THE GROSS–KOHN–IWAMOTO INTERPOLATION, PROBLEM BY PROBLEM

The Gross–Kohn–Iwamoto (GKI) interpolation builds the frequency dependence of the long-wavelength exchange-correlation (xc) kernel of the electron gas from three pieces of information: its static value, its value at infinite frequency and the high-frequency tail of its imaginary part. Problems 1 to 3 find the two end values. Problems 4 to 6 join them by a causal function. Problems 7 and 8 turn that function into an elastic modulus, a viscosity and a plasmon width, and Problem 9 evaluates everything at the density of rubidium.

CONVENTIONS AND PREMISES

We use Hartree atomic units, ħ = m = e²/(4πε₀) = 1, so energies and frequencies are in hartree and lengths in bohr. The gas is three-dimensional, spin-unpolarised and at zero temperature, and it moves in a rigid, uniform, neutralising background. Its density is n = 3/(4πr_s³), its Fermi wave number is k_F = (3π²n)^(1/3), and its plasma frequency is ω_p = √(4πn). The Coulomb interaction is v(q) = 4π/q². The ground-state energy per electron is T₀ + ε(n), where T₀ = 3k_F²/10 is the kinetic energy of the non-interacting gas and ε is the xc energy. For derivatives with respect to density we write

θ = n d/dn = −(r_s/3) d/dr_s.

Perturbations vary as exp(iq·r − iωt). With χ and χ₀ the retarded density response functions of the interacting and the non-interacting gas, the kernel f(q,ω) is defined by

1/χ = 1/χ₀ − v(q) − f(q,ω).   (1)

Its unit is hartree·bohr³. We write f(ω) for its limit as q → 0 at fixed frequency, and

f₀ = f(0),   f∞ = f(∞),   D = f∞ − f₀.

The construction rests on four premises.

Premise 1 (causality). The function f is analytic in the upper half of the complex frequency plane, is continuous up to the real axis, and tends uniformly to the real constant f∞ at large distance. On the real axis f(−ω) is the complex conjugate of f(ω). The Kramers–Kronig relation then holds, with P denoting the principal value:

Re f(ω) − f∞ = (2/π) P∫₀^∞ dω′ ω′ Im f(ω′)/(ω′² − ω²).   (2)

Premise 2 (order of limits). The model takes f₀ and f∞ to be the q → 0 limits of f(q,0) and f(q,∞). In other words, it assumes that the limit q → 0 may be interchanged with the limits ω → 0 and ω → ∞.

Premise 3 (tail). We take as given the Glick–Long result of second-order perturbation theory in the interaction: as ω → +∞,

Im f(ω) → −c ω^(−3/2),   c = 23π/15.   (3)

Premise 4 (shape). At all real frequencies the imaginary part is assumed to have the form aω/(1 + bω²)^ν, with real constants a, b and ν, and with b > 0. This form is odd in ω, as Premise 1 requires, and it is linear at low frequency.

PROBLEM 1. THE STATIC VALUE

Express f₀ through the xc energy per electron ε(n).

Solution. Let an external potential δv produce the density change δn = χ δv. Equation (1) can then be rearranged into

δn = χ₀ [δv + v δn + f δn].

The electrons respond like independent particles to the sum of the external potential, the Hartree potential v δn and an xc potential f δn.

For a static density that varies slowly in space, the xc energy is the volume integral of nε(n). The xc potential is its derivative, d(nε)/dn, and a small density change shifts this potential by δn times d²(nε)/dn². Comparison with f δn, together with Premise 2, gives the compressibility sum rule

f₀ = d²(nε)/dn².

With primes for density derivatives, θε = nε′ and θ²ε = nε′ + n²ε″. Since n f₀ = 2nε′ + n²ε″, we obtain

n f₀ = θε + θ²ε.   (4)

PROBLEM 2. THE VALUE AT INFINITE FREQUENCY

The f-sum rule and the third-moment sum rule state that at high frequency

χ = (nq²/ω²) [1 + M(q)/ω² + …],

where the dots vanish faster than 1/ω², and

M(q) = q⁴/4 + 2Tq² + ω_p² + I(q),   (5)

I(q) = ∫ d³k/(2π)³ [S(k) − 1] [W(k + q) − W(k)].

Here T is the kinetic energy per electron of the interacting gas and S(k) is its static structure factor. The function W of the vector k is 4πμ², where μ is the cosine of the angle between k and q. Express f∞ through T_c = T − T₀ and the interaction energy per electron,

U = ½ ∫ d³k/(2π)³ v(k) [S(k) − 1].

Solution. Inverting the expansion gives

1/χ = (ω² − M)/(nq²) + …,

with a remainder that vanishes as ω → ∞. The same holds for χ₀, with M₀ = q⁴/4 + 2T₀q² in place of M. In equation (1) the terms in ω² cancel, leaving

v(q) + f(q,∞) = (M − M₀)/(nq²).

The term ω_p² in M supplies ω_p²/(nq²) = v(q), which cancels the Coulomb interaction on the left. Hence

n f(q,∞) = 2T_c + I(q)/q².

It remains to find I(q) to order q². Put s = q/k. Then

W(k + q)/(4π) = (μ + s)²/(1 + 2sμ + s²) = 1 − (1 − μ²)/(1 + 2sμ + s²),

and expansion in s gives

[W(k + q) − W(k)]/(4π) = (1 − μ²) [2μs + (1 − 4μ²)s² + …].

The region where k is of order q or smaller has a volume of order q³ and a bounded integrand, so it does not contribute at order q². Because S depends on the length of k and not on its direction, we may average over directions. The term linear in s is odd in μ and drops out. The averages of μ² and μ⁴ are 1/3 and 1/5, so the coefficient of s² becomes 1 − 5/3 + 4/5 = 2/15. Using 4πs² = q² v(k), we find

I(q) → (2/15) q² ∫ d³k/(2π)³ v(k) [S(k) − 1] = (4/15) U q².

With Premise 2 the result is

n f∞ = 2T_c + (4/15) U.   (6)

PROBLEM 3. BOTH END VALUES FROM ONE ENERGY

(a) Use the virial theorem to express f∞ through ε.

(b) Find f₀, f∞ and D for the model energy ε = ε_x + ε_c, with the exchange energy of the uniform gas and a correlation energy of Wigner form,

ε_x = −3k_F/(4π),   ε_c = −A/(r_s + B).   (7)

Here A and B are positive assumed parameters. Show that D > 0 at every density in this model.

Solution. (a) The virial theorem for the Coulomb gas reads 2T + U = 3p/n, where p = nθ(T₀ + ε) is the pressure. Since T₀ is proportional to n^(2/3), we have 3θT₀ = 2T₀, and the non-interacting parts cancel. Together with the definition of ε this leaves two equations,

2T_c + U = 3θε,   T_c + U = ε.

Their solution is T_c = 3θε − ε and U = 2ε − 3θε. Substituting in equation (6),

n f∞ = (26/5) θε − (22/15) ε.   (8)

Since U = −3n^(5/3) d[ε/n^(2/3)]/dn and T_c = 3n^(4/3) d[ε/n^(1/3)]/dn, the same result can be written

f∞ = −(4/5) n^(2/3) d[ε/n^(2/3)]/dn + 6 n^(1/3) d[ε/n^(1/3)]/dn.

(b) The exchange energy is proportional to n^(1/3), so θε_x = ε_x/3 and θ²ε_x = ε_x/9. For the correlation energy introduce

w = r_s/(r_s + B),

which lies between 0 and 1. Differentiation gives θε_c = wε_c/3 and θw = −w(1 − w)/3, and therefore θ²ε_c = w(2w − 1)ε_c/9. Equations (4) and (8) become

n f₀ = (4/9) ε_x + (2/9) w(1 + w) ε_c,   (9)

n f∞ = (4/15) ε_x + (26w − 22) ε_c/15.   (10)

Their difference is

n D = −[8ε_x + (10w² − 68w + 66) ε_c]/45.   (11)

The polynomial in w falls steadily from 66 at w = 0 to 8 at w = 1, so it is positive throughout. Both ε_x and ε_c are negative. Hence D > 0 for every r_s.

PROBLEM 4. FIXING THE IMAGINARY PART

Determine ν, a and b from the tail and from the Kramers–Kronig relation. Then find the frequency at which −Im f is largest.

Solution. At large ω the form of Premise 4 behaves as a b^(−ν) ω^(1 − 2ν). Matching the power in equation (3) requires 1 − 2ν = −3/2, so ν = 5/4 and

Im f(ω) = aω/(1 + bω²)^(5/4).   (12)

Matching the coefficient requires a = −c b^(5/4). Thus a is negative, and so is Im f at every positive frequency.

One more condition is needed. Set ω = 0 in equation (2) and substitute y = √b ω′:

−D = (2/π) ∫₀^∞ dω′ Im f(ω′)/ω′ = (2/π) (a/√b) ∫₀^∞ dy (1 + y²)^(−5/4).

The substitution y = tan φ turns integrals of this type into Euler's beta integral. For any σ > 1/2,

∫₀^∞ dy (1 + y²)^(−σ) = √π Γ(σ − 1/2)/[2Γ(σ)].   (13)

At σ = 5/4 this equals π/(2γ), where we define

γ = √π Γ(5/4)/Γ(3/4).

The recurrence Γ(5/4) = Γ(1/4)/4 and the reflection formula Γ(1/4)Γ(3/4) = π√2 bring this constant to the form

γ = Γ(1/4)²/√(32π) = 1.3110.

The Kramers–Kronig condition now reads −D = a/(γ√b). Inserting a = −c b^(5/4) gives γD = c b^(3/4). This has a solution with b > 0 if and only if D > 0, which Problem 3 established for the model energy. The two constants are

b = (γD/c)^(4/3),   a = −c b^(5/4) = −c (γD/c)^(5/3).   (14)

Equations (12) and (14) are the GKI interpolation.

In terms of the scaled frequency x = √b ω they take the compact form

Im f = −γD g(x),   g(x) = x/(1 + x²)^(5/4).   (15)

The density enters through the height γD and the frequency scale 1/√b, while the shape g is the same at every density. Its derivative is

g′(x) = (1 − 3x²/2)/(1 + x²)^(9/4),

so for positive frequencies −Im f has a single maximum, at x = √(2/3). The position and height of this maximum are

ω_m = √(2/(3b)),   −Im f(ω_m) = 0.565 D.

PROBLEM 5. THE REAL PART

For complex z define

J(z) = ∫₀^z dy (1 + y²)^(−3/4),

Φ(z) = 1/(1 + z²) + g(z) [iγ − J(z)/2].   (16)

The powers take their principal values, with the upper half-plane cut at first along the imaginary axis from i to i∞. Show that Φ is in fact analytic in the whole upper half-plane and vanishes at infinity. Use this to find Re f without evaluating a principal-value integral.

Solution. Away from the point z = i and the cut, each term of Φ is analytic in the upper half-plane. To study that point we first need J(i). Integrating along the imaginary axis with y = is, and then substituting s = ρ/√(1 + ρ²), gives

J(i) = i ∫₀^1 ds (1 − s²)^(−3/4) = i ∫₀^∞ dρ (1 + ρ²)^(−3/4).

By equation (13) with σ = 3/4, the last integral is √π Γ(1/4)/[2Γ(3/4)] = 2γ. We have thus found two values at once:

J(i) = 2iγ,   J(+∞) = 2γ.

The square bracket in equation (16) therefore equals

−½ ∫ᵢ^z dy (1 + y²)^(−3/4).

Put δ = z − i, so that 1 + z² = δ(2i + δ). Integrating term by term shows that the bracket is δ^(1/4) times a function analytic at δ = 0. The factor g(z) is δ^(−5/4) times another such function. Their product is 1/δ times an analytic function, so it has no branch point. The values on the two sides of the cut agree near z = i, and by analytic continuation they agree along the whole cut.

A simple pole could remain. To leading order in δ the integral from i to z is 4δ(2iδ)^(−3/4), and g is i(2iδ)^(−5/4). The second term of Φ therefore has the pole

−½ · 4δ · i/(2iδ)² = i/(2δ).

The first term has the pole 1/(2iδ) = −i/(2δ). The two cancel, and Φ is analytic at z = i.

At large |z| the integrand of J falls as |y|^(−3/2), so J stays bounded, while g falls as |z|^(−3/2). Hence Φ tends uniformly to zero.

On the real axis g and J are real and odd. The real part of Φ is therefore even, and its imaginary part is the odd function γ g(x). It follows that

f(ω) = f∞ − D Φ(√b ω)

satisfies Premise 1 and has the imaginary part (15). Equation (2) fixes the real part once the imaginary part and f∞ are given, so this function is the GKI kernel. Its real part is

Re f = f∞ − D F(x),   F(x) = 1/(1 + x²) − ½ g(x) J(x).   (17)

Since F(0) = 1, we recover Re f(0) = f∞ − D = f₀.

PROBLEM 6. HOW THE REAL PART APPROACHES ITS END VALUES

Find the behaviour of Re f at low and at high frequency. How many times does Re f cross the level f∞ at positive frequency?

Solution. For small x both g and J equal x to leading order. The first term of F is 1 − x² + …, so F = 1 − (3/2)x² + O(x⁴) and

Re f = f₀ + (3/2) D b ω² + O(ω⁴).   (18)

The real part starts at f₀ and rises quadratically.

For large x, write J as its limit 2γ minus the integral from x to infinity:

J(x) = 2γ − 2x^(−1/2) + O(x^(−5/2)).

Also g(x) = x^(−3/2) + O(x^(−7/2)) and 1/(1 + x²) = x^(−2) + O(x^(−4)). Collecting terms,

F(x) = −γ x^(−3/2) + 2x^(−2) + O(x^(−7/2)).

Equation (14) gives γD b^(−3/4) = c, so that

Re f = f∞ + c ω^(−3/2) − 2D/(bω²) + O(ω^(−7/2)).   (19)

The leading tail of the real part has the same coefficient as that of the imaginary part and the opposite sign:

f(ω) − f∞ → c (1 − i) ω^(−3/2).

The ratio of the second correction in equation (19) to the first has the magnitude 2/(γ√x). The leading term thus dominates once √x is large compared with 2/γ.

The real part starts below f∞ and approaches it from above, so it must cross that level. To count the crossings, write

F(x) = g(x) H(x),   H(x) = (1 + x²)^(1/4)/x − J(x)/2.

On differentiating H, the terms in (1 + x²)^(−3/4) cancel, leaving

H′(x) = −(1 + x²)^(1/4)/x².

So H decreases strictly, from +∞ at x → 0 to −γ at x → ∞. Since g is positive for x > 0, there is a single crossing. It lies at the root x₀ of x J(x) = 2(1 + x²)^(1/4), which is x₀ = 2.37 at every density.

PROBLEM 7. THE KERNEL AS A MODULUS AND A VISCOSITY

(a) Show that the xc force on a long-wavelength longitudinal wave has the form of a viscoelastic force, and identify the modulus and the viscosity.

(b) Find out whether f₀, f∞ and the tail suffice to fix the low-frequency viscosity. To do so, repeat Problem 4 with the shape Im f = a₁ω/(1 + β|ω|)^(5/2), where β > 0.

Solution. (a) Let ξ be a small longitudinal displacement of the electrons. The continuity equation gives δn = −n ∇·ξ. The xc potential is f δn, so the xc force per unit volume is

−n ∇(f δn) = n² f(ω) ∇(∇·ξ).

In a medium with longitudinal modulus Y and longitudinal viscosity η, the elastic force is Y ∇(∇·ξ). The viscous force has the same form, with η in place of Y and the velocity −iωξ in place of ξ. Their sum is (Y − iωη) ∇(∇·ξ). The xc contributions are therefore

Y(ω) = n² Re f(ω),   η(ω) = −n² Im f(ω)/ω.   (20)

For the GKI kernel,

η(ω) = η₀/(1 + bω²)^(5/4),   η₀ = −n²a = n² γD √b.

The viscosity is positive at every frequency. The modulus changes by n²D between zero and infinite frequency, and the ratio of η₀ to this change defines a relaxation time,

τ = η₀/(n²D) = γ√b.

These relations also show what Premise 2 means at low frequency. In an isotropic medium Y = K + (4/3)G, where K is the bulk modulus and G the shear modulus. The xc pressure is n² dε/dn, so the static xc bulk modulus is n d(n² dε/dn)/dn = n² d²(nε)/dn². By Problem 1 this already equals the whole of Y(0). Premise 2 thus sets the xc shear modulus at zero frequency to zero.

(b) The tail now requires a₁ = −c β^(5/2). The integral of (1 + βω)^(−5/2) over positive ω is 2/(3β), so equation (2) at ω = 0 gives

D = 4c β^(3/2)/(3π),   and hence   a₁ = −c [3πD/(4c)]^(5/3).

Dividing by the value of a in equation (14),

a₁/a = [3π/(4γ)]^(5/3) = 2.66.

The two shapes share f₀, f∞ and the tail, yet their low-frequency viscosities differ by this factor. The value of η₀ therefore depends on Premise 4 as well as on the three pieces of input.

PROBLEM 8. THE LONG-WAVELENGTH PLASMON

A plasmon is a pole of χ. Find its complex frequency to order q². Use the Lindhard function in the form

χ₀ = n ⟨2Δ/(ω² − Δ²)⟩,   Δ = k·q + q²/2,

where the angle brackets denote the average over wave vectors k in the Fermi sphere.

Solution. If |ω| exceeds the largest value of |Δ|, which is qk_F + q²/2, the fraction can be expanded in powers of Δ/ω. The averages needed are ⟨Δ⟩ = q²/2 and ⟨Δ³⟩ = T₀q⁴ + q⁶/8, and the higher odd powers are of order q⁶ or smaller. At fixed ω this gives

χ₀ = (nq²/ω²) [1 + 2T₀q²/ω² + O(q⁴)],

1/χ₀ = ω²/(nq²) − 2T₀/n + O(q²).

By equation (1), χ has a pole where 1/χ₀ = v + f. Multiplying this condition by nq² gives, to order q²,

ω² = ω_p² + q² [2T₀ + n f(ω)].

The function Φ of equation (16) is analytic in a strip around the real axis, so f can be evaluated at a slightly complex frequency. Because ω − ω_p is itself of order q², we may replace f(ω) by f(ω_p) at this order. Taking the square root,

ω = ω_p + (α − iλ) q²,

α = [2T₀ + n Re f(ω_p)]/(2ω_p),   λ = −n Im f(ω_p)/(2ω_p).   (21)

Since Im f is negative, λ is positive. The amplitude decays as exp(−λq²t), and the resonance has a full width at half maximum of 2λq². A kernel that is a real constant changes α but gives λ = 0, so the width at this order comes from the imaginary part of the kernel.

PROBLEM 9. RUBIDIUM AT r_s = 5.20

Model the conduction electrons of rubidium as a homogeneous gas with r_s = 5.20. Use the energy (7) with the assumed parameters A = 0.25 hartree and B = 4. All the results below belong to this model gas.

(a) Find the GKI constants.

(b) Tabulate the kernel and locate its features.

(c) Find the xc modulus, the viscosity and the relaxation time.

(d) Find the plasmon coefficients, and the shift and width of the plasmon at q = 0.2 k_F.

Solution. (a) The density is n = 0.00170 bohr⁻³, or 1.15 × 10²² cm⁻³. It gives k_F = 0.369 bohr⁻¹ and T₀ = 0.0409 hartree. The plasma frequency is ω_p = 0.146 hartree, which corresponds to 3.97 eV.

Equation (7) gives ε_x = −0.0881 hartree and ε_c = −0.0272 hartree, and w = 0.565. From equations (9) to (11), in hartree·bohr³,

f₀ = −26.21,   f∞ = −6.045,   D = 20.17.

With c = 4.817 we have γD/c = 5.488. Equation (14) then gives, in atomic units,

b = 9.681,   a = −82.26.

The frequency scale of the kernel is 1/√b = 0.321 hartree, or 8.75 eV.

(b) The plasma frequency corresponds to x = √b ω_p = 0.454. Equations (15) and (17), with J evaluated by numerical quadrature, give the following values in hartree·bohr³.

ω/ω_p     Re f        Im f
0         -26.21      0
1/2       -24.74      -5.64
1         -21.19      -9.50
2         -13.74      -11.32
4         -7.19       -7.75
8         -5.36       -3.48
16        -5.47       -1.32
∞         -6.04       0

The maximum of −Im f lies above the plasma frequency, at ω_m = 1.80 ω_p, and its height is 11.4 hartree·bohr³. The real part crosses f∞ at x₀/√b = 5.21 ω_p, which is why the entries at 8ω_p and 16ω_p lie above f∞. At the plasma frequency F = 0.751, so the real part has covered 25 percent of the way from f₀ to f∞.

The frequency, in units of ω_p, runs along the horizontal axis of the plot, which shows Re f and Im f from equations (17) and (15) for r_s = 5.20, A = 0.25 hartree and B = 4. The real part rises from f₀, crosses f∞ once and then stays slightly above it, while the imaginary part passes through a single minimum and returns slowly towards zero. At the marked plasma frequency Re f is still much closer to f₀ than to f∞, but −Im f has already reached 83 percent of its maximum.

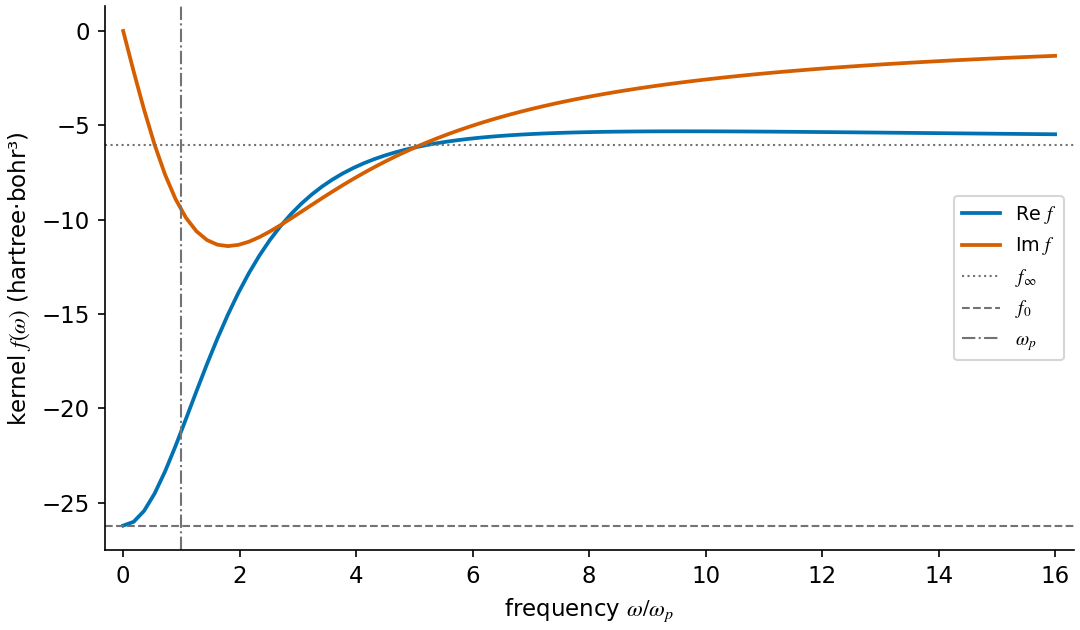

(c) The atomic unit of a modulus is hartree/bohr³, and that of a viscosity is ħ/bohr³. Equation (20) gives

Y(0) = −2.22 GPa,   Y(∞) = −0.513 GPa.

Both xc contributions are negative, so they reduce the restoring force on a longitudinal wave. The reduction is smaller at infinite frequency, by n²D = 1.71 GPa. The low-frequency viscosity and the relaxation time are

η₀ = 1.69 × 10⁻⁷ Pa·s,   τ = 0.0987 fs.

(d) Equation (21) gives the following coefficients, in atomic units, for the GKI kernel and for three constant kernels.

Kernel           α         λ
f = 0            0.280     0
f = f∞           0.245     0
GKI, f(ω_p)      0.157     0.0552
f = f₀           0.127     0

At q = 0.2 k_F the largest value of Δ is 0.205 ω_p, so the condition for the expansion in Problem 8 is met. With the GKI kernel the terms of order q² raise the plasmon energy above its q = 0 value by αq², or 23.2 meV, and give it a full width of 2λq², or 16.4 meV.

For the model gas at the density of rubidium, the frequency dependence of the kernel thus places α between the values obtained with f₀ and with f∞, at 1.23 times the value for f₀. It also gives the plasmon a width that is 2λ/α = 0.705 times its dispersive shift, a ratio independent of q at this order.